\section*{Vanishing density of states at the Fermi level in a global hybrid}

\subsection*{Premises and notation}

Hartree atomic units are used, with the Boltzmann constant $k_B$ kept. The sign $\sim$ means that the ratio of the two sides tends to 1.

\begin{description}
\item[(P1)] The system is an infinite, spin-unpolarised electron gas of density $n$ in a uniform neutralising background. The solution considered is translation invariant: plane waves with $k<k_F=(3\pi^2n)^{1/3}$ are doubly occupied.
\item[(P2)] The exchange-correlation energy is the global hybrid $E_{xc}=aE_x^{\rm Fock}+(1-a)E_x^{\rm sl}+E_c^{\rm sl}$ with $0<a\le 1$. The Fock term contains the interaction $1/r$, and the semilocal (sl) terms depend on the density and its gradient. The band $\varepsilon(k)$ is the spectrum of the generalised Kohn-Sham equation, obtained by varying the energy with respect to the orbitals.
\item[(P3)] The heat capacity $c$ per volume, at fixed $n$, is that of independent fermions in the zero-temperature band, which is held fixed as the temperature $T$ changes.
\end{description}

Write $\kappa=k-k_F$, $\xi=\varepsilon(k)-\varepsilon(k_F)$, $v=d\varepsilon/dk$ and $m^*=k/v$. The density of states per volume, for both spins, is $g(\xi)$. The free-electron reference values are $g_0=k_F/\pi^2$ and $c_0=k_Fk_B^2T/3$.

\subsection*{Statement}

\textbf{(i)} The slope of the band diverges logarithmically at the Fermi surface:
\begin{equation}\label{eq:slope}
v=k_F+\frac{a}{\pi}\left[\ln\frac{2k_F}{|\kappa|}-1\right]+O(\kappa\ln|\kappa|).
\end{equation}

\textbf{(ii)} For every $a>0$ the effective mass and the density of states vanish as $\xi\to0$:
\begin{equation}\label{eq:dos}
m^*\sim\frac{g(\xi)}{g_0}\sim\frac{\pi k_F}{a\ln(E_a/|\xi|)},
\qquad E_a=\frac{2ak_F}{\pi}\,e^{\pi k_F/a}.
\end{equation}

\textbf{(iii)} As $T\to0$ the heat capacity varies as $T/|\ln T|$:
\begin{equation}\label{eq:heat}
c\sim\frac{\pi k_F^2\,k_B^2T}{3a\ln(E_a/k_BT)}.
\end{equation}

\textbf{(iv)} The exchange term of \eqref{eq:slope} exceeds the free-electron term $k_F$ for $|\kappa|<\kappa_*$, where
\begin{equation}\label{eq:width}
\kappa_*=2k_F\exp\left(-1-\frac{\pi k_F}{a}\right).
\end{equation}
This describes the band provided that $\kappa_*\ll k_F$.

\textbf{(v)} If $1/r$ in the Fock term is replaced by $e^{-\lambda r}/r$, with any screening wavevector $\lambda>0$, the slope at $k_F$ is finite:
\begin{equation}\label{eq:screened}
v_\lambda=k_F+\frac{a}{\pi}\left[\left(\frac12+\frac{\lambda^2}{4k_F^2}\right)\ln\left(1+\frac{4k_F^2}{\lambda^2}\right)-1\right].
\end{equation}
Then $g(0)/g_0=k_F/v_\lambda>0$, and $c/c_0$ tends to the same value as $T\to0$.

\subsection*{Proof}

\paragraph{Step 1: the band.}
With the density matrix $\rho_\sigma(\mathbf r,\mathbf r')=\sum_{\rm occ}\varphi_{i\sigma}(\mathbf r)\varphi_{i\sigma}^*(\mathbf r')$ of spin $\sigma$, the Fock energy is
\begin{equation}
E_x^{\rm Fock}=-\frac12\sum_\sigma\iint\frac{|\rho_\sigma(\mathbf r,\mathbf r')|^2}{|\mathbf r-\mathbf r'|}\,d^3r\,d^3r'.
\end{equation}
Each $\varphi_{i\sigma}^*$ occurs in both factors of $|\rho_\sigma|^2$, so variation with respect to it cancels the factor $1/2$. By (P1) the Hartree and background potentials cancel, and the semilocal terms give a constant potential $C$. The orbital equation is therefore
\begin{equation}
\left(-\tfrac12\nabla^2+C\right)\varphi(\mathbf r)-a\int\frac{\rho_\sigma(\mathbf r,\mathbf r')}{|\mathbf r-\mathbf r'|}\,\varphi(\mathbf r')\,d^3r'=\varepsilon\,\varphi(\mathbf r).
\end{equation}
For the filled Fermi sphere $\rho_\sigma=\int_{p<k_F}e^{i\mathbf p\cdot(\mathbf r-\mathbf r')}\,d^3p/(2\pi)^3$. The integral operator is then a convolution, and plane waves are its eigenfunctions. Since $1/r$ has the Fourier transform $4\pi/q^2$,
\begin{equation}\label{eq:band}
\varepsilon(k)=\frac{k^2}{2}+C+a\Sigma(k),\qquad
\Sigma(k)=-\int_{p<k_F}\frac{d^3p}{(2\pi)^3}\,\frac{4\pi}{|\mathbf k-\mathbf p|^2}.
\end{equation}
Let $\eta$ be the cosine of the angle between $\mathbf k$ and $\mathbf p$. The angular integration gives
\begin{equation}
\Sigma(k)=-\frac1\pi\int_0^{k_F}\!dp\int_{-1}^{1}\frac{p^2\,d\eta}{k^2+p^2-2kp\eta}
=-\frac{1}{\pi k}\int_0^{k_F}p\ln\left|\frac{k+p}{k-p}\right|dp.
\end{equation}
The last integrand has the antiderivative $\frac12(p^2-k^2)\ln|(k+p)/(k-p)|+kp$, which vanishes at $p=0$ and is continuous at $p=k$. With $x=k/k_F$,
\begin{equation}\label{eq:sigma}
\Sigma=-\frac{k_F}{\pi}\left[1+\frac{1-x^2}{2x}\,L(x)\right],\qquad L(x)=\ln\left|\frac{1+x}{1-x}\right|.
\end{equation}
This function is continuous and bounded, with $\Sigma(k_F)=-k_F/\pi$.

\paragraph{Step 2: the slope.}
The derivative of $L$ is $2/(1-x^2)$, and that of $(1-x^2)/2x$ is $-(1+x^2)/2x^2$. Hence, for $k\ne k_F$,
\begin{equation}\label{eq:fullslope}
v=k+\frac a\pi\left[\frac{1+x^2}{2x^2}\,L(x)-\frac1x\right].
\end{equation}
With $s=\min(x,1/x)$ one has $L=2\,\mathrm{artanh}\,s>2s>2x/(1+x^2)$, so the bracket is positive and $v>k$. The band thus rises monotonically, and the sphere occupied in (P1) holds its lowest states, as self-consistency requires.

Now put $x=1+\kappa/k_F$. Both $(1+x^2)/2x^2$ and $1/x$ equal $1+O(\kappa)$, while $L=\ln(2k_F/|\kappa|)+O(\kappa)$. Substitution in \eqref{eq:fullslope} proves (i).

\paragraph{Step 3: mass and density of states.}
The singularity in \eqref{eq:slope} is integrable, and integration from $0$ to $\kappa$ gives
\begin{equation}\label{eq:xi}
\xi=\kappa\left[k_F+\frac a\pi\ln\frac{2k_F}{|\kappa|}\right]+O(\kappa^2\ln|\kappa|).
\end{equation}
Define $u=\pi k_F/a+\ln(2k_F/|\kappa|)$. Without their remainders, \eqref{eq:slope} and \eqref{eq:xi} become $v=(a/\pi)(u-1)$ and $|\xi|=E_a\,u\,e^{-u}$.

A shell of thickness $dk$ holds $2\cdot4\pi k^2dk/(2\pi)^3$ states per volume. Because the band is monotonic, each energy belongs to one shell, and $g=k^2/(\pi^2v)=km^*/\pi^2$. Up to relative corrections of order $\kappa$, therefore,
\begin{equation}\label{eq:gu}
m^*=\frac{g}{g_0}=\frac{\pi k_F}{a(u-1)},\qquad u-\ln u=\ln\frac{E_a}{|\xi|},\quad u>1.
\end{equation}
As $\xi\to0$, $u\to\infty$ and $(\ln u)/u\to0$. Thus $u-1\sim\ln(E_a/|\xi|)$, which proves (ii).

\paragraph{Step 4: heat capacity.}
Put $\tau=k_BT$, $t=\xi/\tau$, $\Lambda=\ln(E_a/\tau)$ and $A=k_F^2/(\pi a)$. By (ii), $\Lambda g(\tau t)\to A$ as $\tau\to0$ at each fixed $t\neq0$. For any function $h$ bounded by a multiple of $e^{-|t|/2}$ it follows that
\begin{equation}\label{eq:lemma}
\lim_{\tau\to0}\Lambda\int_{-\infty}^{\infty} g(\tau t)\,h(t)\,dt=A\int_{-\infty}^{\infty} h(t)\,dt.
\end{equation}
To see this, split the integral at $|t|=\tau^{-1/2}$. In the inner part $\ln(E_a/|\xi|)>\ln(E_a\tau^{-1/2})\sim\Lambda/2$, so $\Lambda g$ is bounded and the dominated convergence theorem applies. In the outer part $v>k$ gives $g<k/\pi^2$, which grows no faster than $\sqrt{|\xi|}$, and the exponential bound on $h$ sends this part to zero.

Let $f(t)=1/(e^t+1)$, let $\theta$ be the unit step function, and write the chemical potential as $\mu=\varepsilon(k_F)+\tau\zeta$. Conservation of the electron number requires
\begin{equation}
\int g(\tau t)\,[f(t-\zeta)-\theta(-t)]\,dt=0.
\end{equation}
The bracket alone integrates to $\zeta$. By \eqref{eq:lemma}, the left side has the sign of $\zeta$ for any fixed $\zeta\ne0$ once $\tau$ is small enough. It also increases with $\zeta$, so its root obeys $\zeta\to0$.

With $w(t)=-f'(t)=1/[4\cosh^2(t/2)]$, define
\begin{equation}
J_j=\int g(\tau t)\,(t-\zeta)^j\,w(t-\zeta)\,dt.
\end{equation}
At fixed $\xi$ the occupation changes with $\tau$ at the rate $w(t-\zeta)\,(t-\zeta+d\mu/d\tau)/\tau$. Constant $n$ then means $J_1+J_0\,d\mu/d\tau=0$. By (P3), $c/k_B$ is the integral of this rate over all states, weighted with their energy; at constant $n$ that energy may be measured from $\mu$. Hence
\begin{equation}\label{eq:cJ}
c=k_B\tau\left(J_2+J_1\frac{d\mu}{d\tau}\right)=k_B\tau\left(J_2-\frac{J_1^2}{J_0}\right).
\end{equation}
The moments of $w$ of order 0, 1 and 2 are $1$, $0$ and $\pi^2/3$. For $|\zeta|\le1$ the weights in $J_j$ share one exponential bound, so the argument for \eqref{eq:lemma} gives $\Lambda J_0\to A$, $\Lambda J_1\to0$ and $\Lambda J_2\to\pi^2A/3$. Therefore $c\sim\pi^2k_B\tau A/(3\Lambda)$, which is (iii).

\paragraph{Step 5: width of the anomalous region.}
The exchange term of \eqref{eq:slope} grows as $|\kappa|$ decreases. It equals $k_F$ when $\ln(2k_F/|\kappa|)=1+\pi k_F/a$, which proves (iv). At that point $v=2k_F$ and $g=g_0/2$, and by \eqref{eq:xi} the distance from the Fermi energy is
\begin{equation}\label{eq:xistar}
\xi_*=\kappa_*\left(2k_F+\frac a\pi\right).
\end{equation}
The dip in $g$ thus reaches zero for every $a>0$, while its half-width $\xi_*$ vanishes faster than any power of $a$ as $a\to0$.

\paragraph{Step 6: screening.}
Replace $4\pi/q^2$ in \eqref{eq:band} by a positive, continuous, decreasing kernel $V(q)$. An accompanying change of the semilocal terms alters the constant $C$ and leaves the slope unchanged. With $\mathbf q=\mathbf k-\mathbf p$,
\begin{equation}
\Sigma(k)=-\int\frac{d^3q}{(2\pi)^3}\,V(q)\,\theta(k_F-|\mathbf k-\mathbf q|).
\end{equation}
Differentiating the step function with respect to $k$ gives $-\eta\,\delta(k_F-p)$, which confines $\mathbf p$ to the Fermi surface:
\begin{equation}\label{eq:surface}
\frac{d\Sigma}{dk}=\frac{k_F^2}{4\pi^2}\int_{-1}^{1}\eta\,V(q)\,d\eta,\qquad q^2=k^2+k_F^2-2kk_F\eta.
\end{equation}
Pairing $\eta$ with $-\eta$ shows that this is positive, so the band remains monotonic. It is at most $k_F^2V(0)/4\pi^2$, so every such kernel with finite $V(0)$ gives a finite, continuous slope. At $k=k_F$ the substitution $\eta=1-q^2/2k_F^2$ yields
\begin{equation}\label{eq:qint}
\left.\frac{d\Sigma}{dk}\right|_{k_F}=\frac{1}{4\pi^2}\int_0^{2k_F}q\,V(q)\left(1-\frac{q^2}{2k_F^2}\right)dq.
\end{equation}
The interaction $e^{-\lambda r}/r$ has $V=4\pi/(q^2+\lambda^2)$, for which \eqref{eq:qint} becomes
\begin{equation}
\frac1\pi\int_0^{2k_F}\left[\left(1+\frac{\lambda^2}{2k_F^2}\right)\frac{q}{q^2+\lambda^2}-\frac{q}{2k_F^2}\right]dq.
\end{equation}
The fraction $q/(q^2+\lambda^2)$ integrates to $\frac12\ln(1+4k_F^2/\lambda^2)$ and $q/2k_F^2$ integrates to 1, which gives \eqref{eq:screened}. Now $g$ is continuous with $g(0)=k_F^2/(\pi^2v_\lambda)$. Step 4, repeated with $g(0)$ in place of $A/\Lambda$, gives $c\sim\pi^2k_B^2Tg(0)/3$ and completes the proof of (v).

For $\lambda\ll k_F$ the bracket in \eqref{eq:screened} reduces to $\ln(2k_F/\lambda)-1$. The screening wavevector thus takes the place of $|\kappa|$ in \eqref{eq:slope} and cuts off the logarithm.

\subsection*{Numerical illustration: the Cu s band as free electrons}

The s band of copper is modelled by an electron gas of assumed density $n$ = 85 nm$^{-3}$, treated with an assumed Fock fraction $a$ = 0.25. All the following numbers belong to this model.

The Fermi wavevector is 13.6 nm$^{-1}$, or 0.720 in atomic units, and $E_a$ = 971 hartree. Equations \eqref{eq:width} and \eqref{eq:xistar} give $\kappa_*$ = 0.00118 nm$^{-1}$, which satisfies $\kappa_*\ll k_F$, and $\xi_*$ = 2.58 meV, corresponding to $\xi_*/k_B$ = 30.0 K.

To evaluate $c$ at finite $T$, take \eqref{eq:xi} without its remainder and set $k^2=k_F^2$ in the count of states. Then $g$ is even in $\xi$, so $\zeta=0$ and $J_1=0$, and \eqref{eq:cJ} becomes
\begin{equation}\label{eq:cquad}
\frac{c}{c_0}=\frac{6k_F}{\pi^2\tau}\int_0^{\kappa_m}\left(\frac{\xi}{\tau}\right)^2w\!\left(\frac{\xi}{\tau}\right)d\kappa.
\end{equation}
The integral is ended at $k_F\kappa_m/\tau$ = 40. The table lists the density of states at $|\xi|=k_BT$, this integral, and the limiting law (iii).

\begin{center}
\begin{tabular}{cccc}
\hline
$T$ (K) & $g/g_0$ from \eqref{eq:gu} & $c/c_0$ from \eqref{eq:cquad} & $c/c_0$ from \eqref{eq:heat}\\
\hline
300 & 0.578 & 0.623 & 0.654\\
30 & 0.500 & 0.533 & 0.560\\
3 & 0.441 & 0.466 & 0.490\\
0.3 & 0.395 & 0.415 & 0.436\\
\hline
\end{tabular}
\end{center}

The ratio $c/c_0$ falls by less than a factor of 2 over these three decades of temperature, although by (iii) its limit is zero. With an assumed screening wavevector $\lambda$ = 1 nm$^{-1}$, which is larger than $\kappa_*$, equation \eqref{eq:screened} gives $v_\lambda/k_F$ = 1.26. The ratio $g(0)/g_0$ and the low-temperature limit of $c/c_0$ then both equal 0.796.

The density of states keeps falling, though only logarithmically, as the Fermi level is approached, and it lies lower the larger the Fock fraction. The curves show $g/g_0$ from \eqref{eq:gu} against $|\xi|/k_B$ at $n$ = 85 nm$^{-3}$ for $a$ = 0.1, 0.25 and 1. For $a$ = 0.25 the curve passes through $1/2$ at $\xi_*$ (vertical line), and the horizontal line marks the nonzero value $g(0)/g_0$ that screening with $\lambda$ = 1 nm$^{-1}$ leaves at the Fermi level.

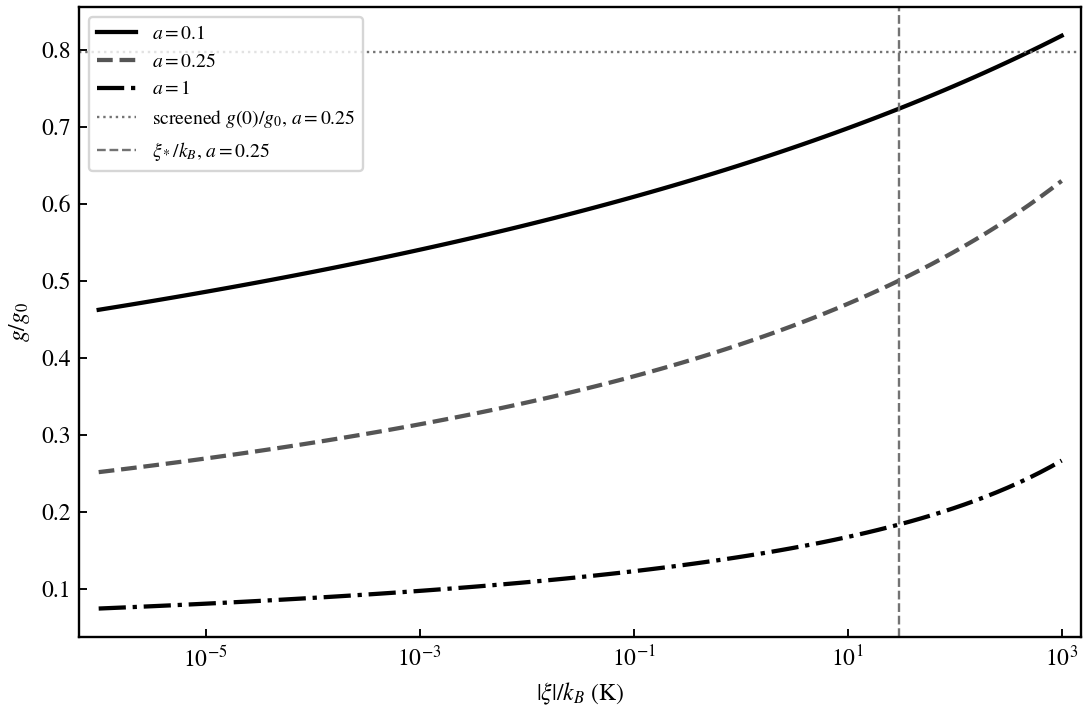

